# Effective aspect ratio of a ring-shaped (Corbino) transistor

The drain current of a thin-film transistor factorises, under the premises below, into a geometric number and an integral that contains the material and the bias. For a channel between concentric circles of radii $R_1<R_2$ we show that this number is $2\pi/\ln(R_2/R_1)$ and that it carries no correction for edge fringes. We then find the error made by using the mean circumference divided by the gap, and its effect on an extracted mobility.

## Geometry, conventions and premises

An n-type film lies in a plane with polar coordinates $(r,\theta)$ and is separated from the gate by a dielectric. The source is the disc $r\le R_1$. The drain is a closed concentric ring with inner radius $R_2$. The channel is the annulus $R_1<r<R_2$, with gap and mean radius

$$L=R_2-R_1,\qquad R_m=\frac{R_1+R_2}{2}.$$

Voltages are measured from the source. The gate is at $V_G$ and the drain at $V_D>0$. The channel potential $V$ is the electrochemical potential of the electrons divided by their charge, so its gradient accounts for both drift and diffusion. The sheet current density $\mathbf K$ is the conventional current per unit width. The drain current $I_D$ is positive when it enters the film at the drain. On the boundary of a region of film, $\mathbf n$ is the outward normal.

1. **Local sheet conduction.** The film is an isotropic two-dimensional conductor with $\mathbf K=-G\,\nabla V$, where $G$ is the sheet conductance.
2. **Uniform, gradual channel.** The gate covers the whole channel. At fixed $V_G$, the conductance there is a continuous, positive function $G(V)$ of the local potential alone, the same function at every point.
3. **Steady state without leakage.** Current enters and leaves the film through source and drain and nowhere else. Between the electrodes $\nabla\cdot\mathbf K=0$, and on any free edge of the film $\mathbf K\cdot\mathbf n=0$. The film has a finite extent.
4. **Ideal contacts.** The film under each electrode, up to the electrode's edge, is at the potential of that electrode.

## Step 1: reduce the problem to Laplace's equation

Premises 1 to 3 give $\nabla\cdot[G(V)\nabla V]=0$, which is nonlinear in $V$. Introduce the Kirchhoff transform

$$\Phi(V)=\int_0^V G(u)\,du,\qquad \Phi_D=\Phi(V_D). \tag{1}$$

Since $G>0$, $\Phi$ increases strictly with $V$, and either quantity determines the other. The chain rule gives $\nabla\Phi=G\nabla V$, so in the channel

$$\mathbf K=-\nabla\Phi,\qquad \nabla^2\Phi=0. \tag{2}$$

Write $\Phi=\Phi_D\,\psi$. The dimensionless function $\psi$ is harmonic, equals 0 on the source and 1 on the drain, and has zero normal derivative on free edges. Neither $G$ nor the bias appears in these conditions.

They also fix $\psi$ uniquely. For any harmonic function $f$ we have $\nabla\cdot(f\nabla f)=|\nabla f|^2$, and the divergence theorem gives

$$\int|\nabla f|^2\,dA=\oint f\,\frac{\partial f}{\partial n}\,ds. \tag{3}$$

Let $f$ be the difference of two solutions. It vanishes on the electrodes and its normal derivative vanishes on free edges, so the right side is zero. Hence $f$ is constant, and the constant is zero because $f=0$ on the source. Any solution that we find is therefore the solution.

## Step 2: define the effective aspect ratio

The current entering at the drain is the integral of $-\mathbf K\cdot\mathbf n$ along the drain edge. By (2),

$$I_D=\left(\frac WL\right)_{\rm eff}\int_0^{V_D}G(u)\,du, \tag{4}$$

where

$$\left(\frac WL\right)_{\rm eff}=\int_{\rm drain}\frac{\partial\psi}{\partial n}\,ds=\int|\nabla\psi|^2\,dA. \tag{5}$$

The second form follows from (3) with $f=\psi$, since the drain edge is the one part of the boundary that contributes. The coefficient depends on the shape of the channel alone.

To see why it is called an aspect ratio, take a rectangular film of width $W$ between straight electrodes at $y=0$ and $y=L$, with free side edges. The function $\psi=y/L$ meets all the conditions, and (5) gives $W/L$.

Now let the gated film extend sideways past the same two electrodes. Along each straight path across the gap, $\psi$ still rises from 0 to 1, so the Cauchy–Schwarz inequality gives

$$\int_0^L\left(\frac{\partial\psi}{\partial y}\right)^2dy\ge\frac1L\left(\int_0^L\frac{\partial\psi}{\partial y}\,dy\right)^2=\frac1L.$$

The rectangle between the electrodes thus contributes at least $W/L$ to the area integral in (5). Any current flowing outside it adds a positive amount. This excess over $W/L$ is the edge-fringe contribution.

## Step 3: solve the annulus

The boundary conditions do not depend on $\theta$, so we try a function of $r$. Laplace's equation becomes

$$\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=0.$$

Integrating twice gives $\psi=A\ln(r/R_1)+B$. The condition $\psi(R_1)=0$ sets $B=0$, and $\psi(R_2)=1$ sets $A=1/\ln(R_2/R_1)$. By the uniqueness shown in Step 1,

$$\psi(r)=\frac{\ln(r/R_1)}{\ln(R_2/R_1)},\qquad K_r=-\frac{\Phi_D}{r\ln(R_2/R_1)},\qquad K_\theta=0. \tag{6}$$

The negative sign means that conventional current flows inward, from drain to source. The current through a circle of radius $r$ is $I_D=-2\pi rK_r$, the same for every circle in the channel. Comparison with (4) gives

$$\boxed{\left(\frac WL\right)_{\rm eff}=\frac{2\pi}{\ln(R_2/R_1)}} \tag{7}$$

This holds for any function $G(V)$ allowed by premise 2, so it is not restricted to small drain bias. Scaling both radii by the same factor leaves it unchanged. Exchanging source and drain replaces $\psi$ by $1-\psi$, which leaves the area integral in (5) unchanged as well.

## Step 4: show that there are no edge fringes

The boundary of the annulus consists of the two electrode edges. It has no side edge around which current could spread. What remains to be checked is the film outside the drain ring, which may have any outline and need not be gated uniformly.

Allow $G\ge0$ to vary with position in that outer region. Premises 1 and 3 give

$$\nabla\cdot[(V-V_D)\mathbf K]=\mathbf K\cdot\nabla V=-G|\nabla V|^2,$$

and integration over the region yields

$$\int G|\nabla V|^2\,dA=-\oint(V-V_D)\,\mathbf K\cdot\mathbf n\,ds.$$

On the outer edge of the drain ring $V=V_D$, and on the free edge of the film $\mathbf K\cdot\mathbf n=0$. The right side is therefore zero. The integrand on the left is non-negative, so it vanishes, and with it $\mathbf K$. The outer film carries no current, and (7) holds whether or not the film is patterned beyond the drain.

## Step 5: compare with the mean-circumference estimate

Treating the annulus as a rectangle of width $2\pi R_m$ and length $L$ gives the estimate

$$\left(\frac WL\right)_m=\frac{2\pi R_m}{L}.$$

Define the relative gap

$$x=\frac{L}{2R_m}=\frac{R_2-R_1}{R_2+R_1},\qquad 0<x<1.$$

Then $R_1=R_m(1-x)$ and $R_2=R_m(1+x)$, so that

$$\ln\frac{R_2}{R_1}=\ln\frac{1+x}{1-x}=2\operatorname{artanh}x.$$

The estimate equals $\pi/x$, while (7) equals $\pi/\operatorname{artanh}x$. We measure the fractional error $\delta$ relative to (7):

$$\delta=\frac{(W/L)_m}{(W/L)_{\rm eff}}-1=\frac{\operatorname{artanh}x}{x}-1. \tag{8}$$

Integrating the geometric series for $1/(1-x^2)$ term by term gives $\operatorname{artanh}x=x+x^3/3+x^5/5+\dots$, convergent for $|x|<1$. Hence

$$\boxed{\delta=\sum_{n=1}^{\infty}\frac{x^{2n}}{2n+1}=\frac{L^2}{12R_m^2}+\frac{L^4}{80R_m^4}+\dots} \tag{9}$$

Every term is positive. The mean circumference overestimates the aspect ratio for every pair of radii, by the fraction $L^2/(12R_m^2)$ to leading order.

The sign can be traced to the way thin rings add in series. The reciprocal of (7) is $\int_{R_1}^{R_2}dr/(2\pi r)$, and the estimate replaces $1/r$ in this integral by $1/R_m$. For two rings at $R_m\pm s$, with $0<s\le L/2$,

$$\frac1{R_m-s}+\frac1{R_m+s}=\frac{2R_m}{R_m^2-s^2}>\frac2{R_m}.$$

Relative to the estimate, the inner ring adds more to this integral than the outer ring removes.

The series also bounds the error. Keeping its first term gives a lower bound. Replacing every coefficient $1/(2n+1)$ by $1/3$ and summing the geometric series gives an upper bound:

$$\frac{x^2}{3}<\delta<\frac{x^2}{3(1-x^2)}. \tag{10}$$

The upper bound rearranges to $(\delta-x^2/3)/\delta<x^2$. The leading term thus misses less than a fraction $x^2$ of the full error.

The overestimate $\delta$ from (8) is plotted against the relative gap $x$, the only parameter on which it depends, together with the two bounds in (10). The three curves merge for narrow gaps and separate as the gap widens, with the exact error always between the bounds. The vertical line marks the ring with $R_2/R_1=3$ treated below, for which $x=1/2$ and $\delta$ = 9.86 %.

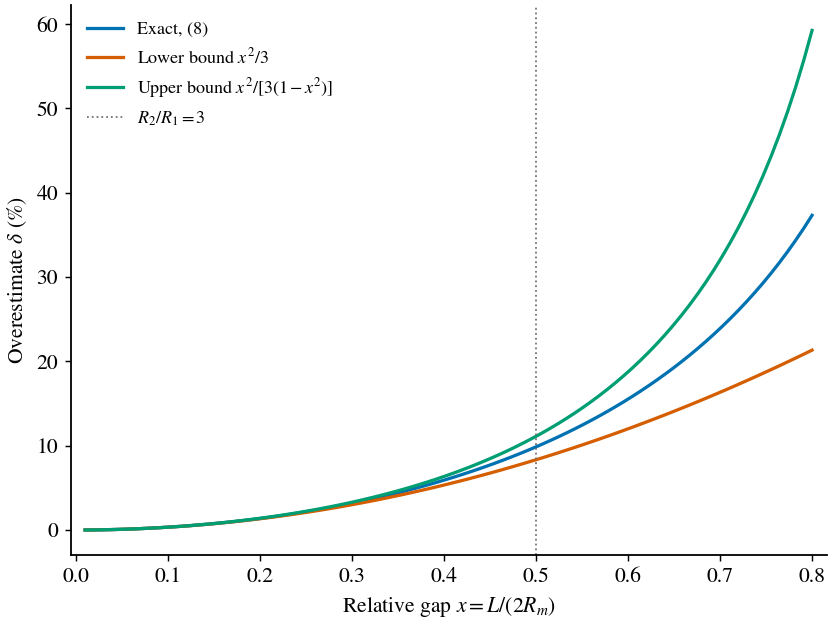

## Step 6: carry the error into the mobility

Add a fifth premise: the mobility $\mu$ is constant, and the mobile sheet charge has magnitude $C(V_G-V_T-V)$. Here $C$ is the gate capacitance per unit area and $V_T$ is a constant threshold voltage. Then $G=\mu C(V_G-V_T-V)$, which is positive throughout the channel for $V_D<V_G-V_T$. In this range (4) gives

$$I_D=\frac{2\pi\mu C}{\ln(R_2/R_1)}\left[(V_G-V_T)V_D-\frac{V_D^2}{2}\right]. \tag{11}$$

The transconductance at fixed drain voltage is

$$g_m=\frac{\partial I_D}{\partial V_G}=\left(\frac WL\right)_{\rm eff}\mu CV_D. \tag{12}$$

Solving (12) for the mobility with $(W/L)_m$ in place of $(W/L)_{\rm eff}$ returns an apparent value

$$\mu_{\rm app}=\frac{g_m}{(W/L)_m\,CV_D}=\frac{\mu}{1+\delta}. \tag{13}$$

The apparent mobility is too low by the fraction $\delta/(1+\delta)$.

## Numerical illustration: a zinc tin oxide ring with $R_2/R_1=3$

We represent a solution-processed zinc tin oxide transistor by a model film that obeys the five premises. Its assumed parameters are a mobility of 5 cm²/(V s), a gate capacitance of 35 nF/cm² and a threshold voltage of 2 V. The currents and mobilities below belong to this model, while the aspect ratios follow from the geometry alone.

Take $R_1$ = 100 µm and $R_2$ = 300 µm. The gap is 200 µm and the mean radius is 200 µm, so $x=1/2$. The aspect ratio (7) is $2\pi/\ln3$, the estimate is $2\pi$, and $\delta=\ln3-1$.

| Quantity | Value |
|---|---|
| Effective aspect ratio, (7) | 5.719 |
| Mean circumference over gap | 6.283 |
| Overestimate $\delta$, (8) | 9.86 % |
| Leading term of (9), the lower bound in (10) | 8.33 % |
| First two terms of (9) | 9.58 % |
| Upper bound in (10) | 11.1 % |

The leading term misses 15.5 % of the full error, within the limit $x^2=1/4$ derived from (10).

At $V_G$ = 20 V and $V_D$ = 1 V the condition $V_D<V_G-V_T$ is met. Equation (11) gives a drain current of 17.5 µA, and (12) gives a transconductance of 1.00 µA/V. Analysed with (7), this transconductance returns the assumed mobility of 5 cm²/(V s). Analysed with the mean circumference, it returns 4.55 cm²/(V s), which is too low by 8.98 %.